# Peak temperature of an end-cooled neck: are the ends at $T_0$?

**Claim under study.** A metal neck carries a steady current and loses heat through its ends alone. With Lorenz number $L_o$ and both ends at $T_0$, its peak temperature obeys

$$T_m^2=T_0^2+\frac{V^2}{4L_o}.$$

The assumption examined is "ends at $T_0$". Between thick pads, the metal around each mouth of the neck also carries current and heat.

## Model and conventions

- Neck: cylinder of radius $a$ and length $l$, with insulated side wall.
- Pads: two half-spaces of the same metal, insulated on the flat face outside the mouth. Far from the mouth they are at $T_0$ and at potentials $\pm V/2$.
- Each mouth is a disc held at one potential and one temperature by an ideal sheet of zero thickness.
- Diffusive transport, no thermoelectric terms, and $\kappa=L_oT/\rho(T)$ everywhere.
- $V$: voltage between the remote pads. $V_1$: voltage between the two mouths. $T_1$: mouth temperature.

## Where the assumption enters

Current and heat obey

$$\mathbf j=-\frac{\nabla\phi}{\rho},\qquad \nabla\cdot\mathbf j=0,\qquad \nabla\cdot(\kappa\nabla T)=-\rho j^2 .$$

Since $-\rho j^2=\mathbf j\cdot\nabla\phi=\nabla\cdot(\phi\,\mathbf j)$ and $\kappa\nabla T=(L_o/2\rho)\nabla T^2$,

$$\nabla\cdot\left[\frac{L_o}{2\rho}\nabla w\right]=0,\qquad w=T^2+\frac{\phi^2}{L_o}.$$

No flux of $w$ crosses the insulated faces. If $w$ has the same value at both ends, it is constant throughout: multiply the equation by $w$ minus its end value and integrate by parts, which leaves $\int(L_o/2\rho)|\nabla w|^2\,dV=0$.

By symmetry $\phi=0$ at the middle of the neck, where $T$ peaks. Evaluate $w$ there and at two other places:

- at the mouths: $T_m^2=T_1^2+V_1^2/4L_o$;
- in the remote pads: $T_m^2=T_0^2+V^2/4L_o$.

The second line is the claim, with both data taken in the remote pads. The assumption $T_1=T_0$ enters when the voltage is tapped at the mouths and the temperature is read in the pads. Subtracting the lines gives

$$T_1^2=T_0^2+\frac{V^2-V_1^2}{4L_o}.$$

What is missing is the voltage dropped in the pads.

## Spreading resistance of one pad

Take constant resistivity $\rho_0$ first. Let the current $I$ cross the disc with density

$$\sigma(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}} .$$

Its integral over the disc is $I$. A point current $dI$ on the insulated face of a half-space produces the potential $\rho_0\,dI/2\pi s$ at distance $s$.

Sum over the disc in polar coordinates centred on any point inside it. The factor $s$ in the area element cancels $1/s$. Along a chord with ends $s_1,s_2$, one has $a^2-r^2=(s-s_1)(s_2-s)$, so each chord contributes

$$\int_{s_1}^{s_2}\frac{ds}{\sqrt{(s-s_1)(s_2-s)}}=\pi .$$

The chords span an angle $\pi$. The potential is therefore the same at every point of the disc:

$$\frac{\rho_0}{2\pi}\cdot\frac{I}{2\pi a}\cdot\pi\cdot\pi=\frac{\rho_0 I}{4a}.$$

**Variable resistivity.** Because $w$ is constant, $T$ is a function of $\phi$. Set $\rho_0=\rho(T_0)$ and define $d\Psi=(\rho_0/\rho)\,d\phi$. Then $\mathbf j=-\nabla\Psi/\rho_0$ and $\nabla^2\Psi=0$. The constant-resistivity results hold for $\Psi$:

$$\Delta\Psi_{\rm pad}=\frac{\rho_0I}{4a},\qquad \Delta\Psi_{\rm neck}=\frac{\rho_0Il}{\pi a^2}.$$

The two pads together, divided by the neck, give

$$\varepsilon=\frac{2\,\Delta\Psi_{\rm pad}}{\Delta\Psi_{\rm neck}}=\frac{\pi a}{2l}.$$

## First correction

Expand in $\varepsilon$ at fixed $V_1$ and $T_0$, with $\rho(T)$ smooth. Denote the uncorrected peak by

$$T_{m0}^2=T_0^2+\frac{V_1^2}{4L_o}.$$

In the pads $T-T_0$ is of order $\varepsilon$, so to leading order the pad drop in $\phi$ equals that in $\Psi$. In the neck, $\Delta\Psi_{\rm neck}=mV_1$ with

$$m=\frac1{V_1}\int_{-V_1/2}^{V_1/2}\frac{\rho_0}{\rho(T)}\,d\phi,\qquad T^2=T_{m0}^2-\frac{\phi^2}{L_o}.$$

Hence $V=V_1(1+\varepsilon m)$ to first order, and

$$\boxed{T_m^2=T_0^2+\frac{V_1^2}{4L_o}\left(1+\frac{\pi a}{l}\,m\right)}$$

$$\Delta T_m=T_m-T_{m0}=\frac{\pi a}{2l}\,m\,\frac{V_1^2}{4L_oT_{m0}} .$$

The correction is positive: the mouths are warmer than the remote pads. It depends on the shape $a/l$ and on the ratio $\rho(T)/\rho(T_0)$. A common factor in $\rho$ cancels, as does a common scale of $a$ and $l$.

Two resistivity laws:

1. $\rho=\rho_0$. Then $m=1$. Here $\phi=\Psi$, so $V=V_1(1+\varepsilon)$ holds to all orders.
2. $\rho=\rho_0T/T_0$. With $\cos\theta=T_0/T_{m0}$, the integral gives $m=\theta\cot\theta$.

The second law also has a full solution. Put $\phi=\sqrt{L_o}\,T_m\sin\alpha$, so $T=T_m\cos\alpha$ and $d\Psi\propto d\alpha$. If $\alpha_1$ is the value at the mouth, the remote pad lies at $(1+\varepsilon)\alpha_1$. The conditions on $V_1$ and $T_0$ become

$$\frac{V_1}{2\sqrt{L_o}\,T_0}=\frac{\sin\alpha_1}{\cos[(1+\varepsilon)\alpha_1]},\qquad T_m=\frac{T_0}{\cos[(1+\varepsilon)\alpha_1]} .$$

## Size for a model silver constriction

Remote pads at 77 K, $V_1=$ 0.04 V between the mouths, $l/a=$ 20. The Lorenz number is assumed to be the Sommerfeld value $L_o=\pi^2k_B^2/3e^2=$ 2.44 × 10⁻⁸ V²/K². Both resistivity laws are assumed as well, so the results belong to the model and are not measured properties of silver.

Setting $T_1=T_0$ gives $T_{m0}=$ 149.3 K. The shape parameter is $\varepsilon=$ 0.0785.

| Quantity | $\rho$ constant | $\rho\propto T$ |
|---|---|---|
| $m$ | 1 | 0.619 |
| $\Delta T_m$, first order (K) | 8.61 | 5.33 |
| $\Delta T_m$, full solution (K) | 8.70 | 5.41 |
| mouth temperature $T_1$, full solution (K) | 92.7 | 87.0 |

For both laws the first-order shift agrees with the full solution to better than one part in twenty. Relative to $T_{m0}$, the full shift is 5.8 percent for constant $\rho$ and 3.6 percent for $\rho\propto T$.

The shift is smaller for $\rho\propto T$ because the hot neck then has a higher resistivity than the pads. At the same $V_1$ it passes less current for a given $\rho_0$, and the pads take a smaller share of the voltage.

The ratio $l/a$ is varied in the plot of $\Delta T_m$, with the remote pads held at 77 K and $V_1$ at 0.04 V. The shift falls as the neck becomes more slender, and it stays smaller for $\rho\propto T$ than for constant $\rho$. The first-order results lie slightly below the full solutions, most visibly for short necks.

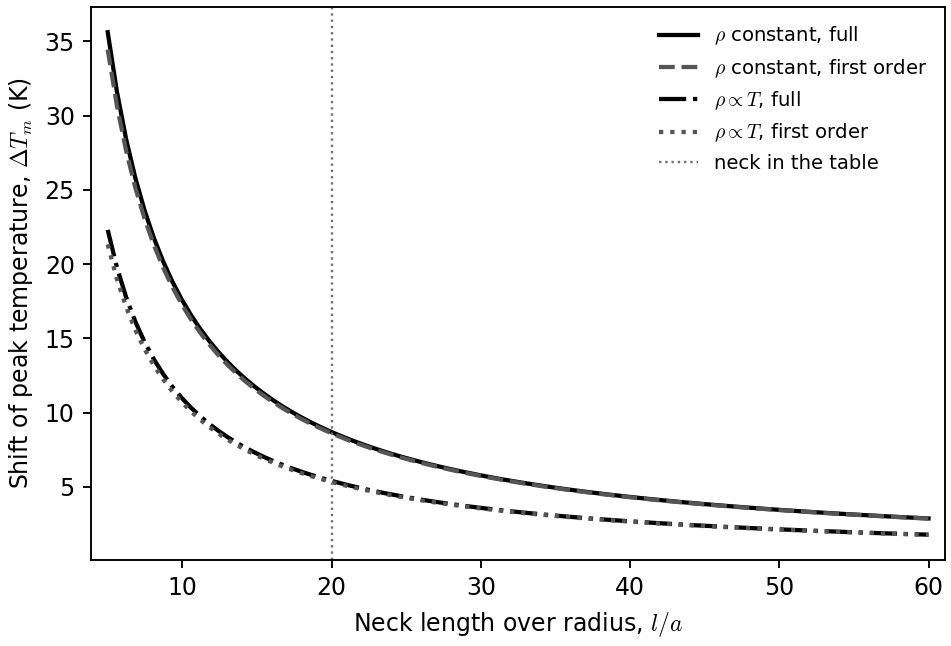

**Consequence for the claim.** Within the premises above, voltage alone sets the peak for a given $T_0$ if both $V$ and $T_0$ refer to the remote pads. With the voltage tapped at the mouths, the peak also depends on $a/l$ and on how the resistivity changes with temperature.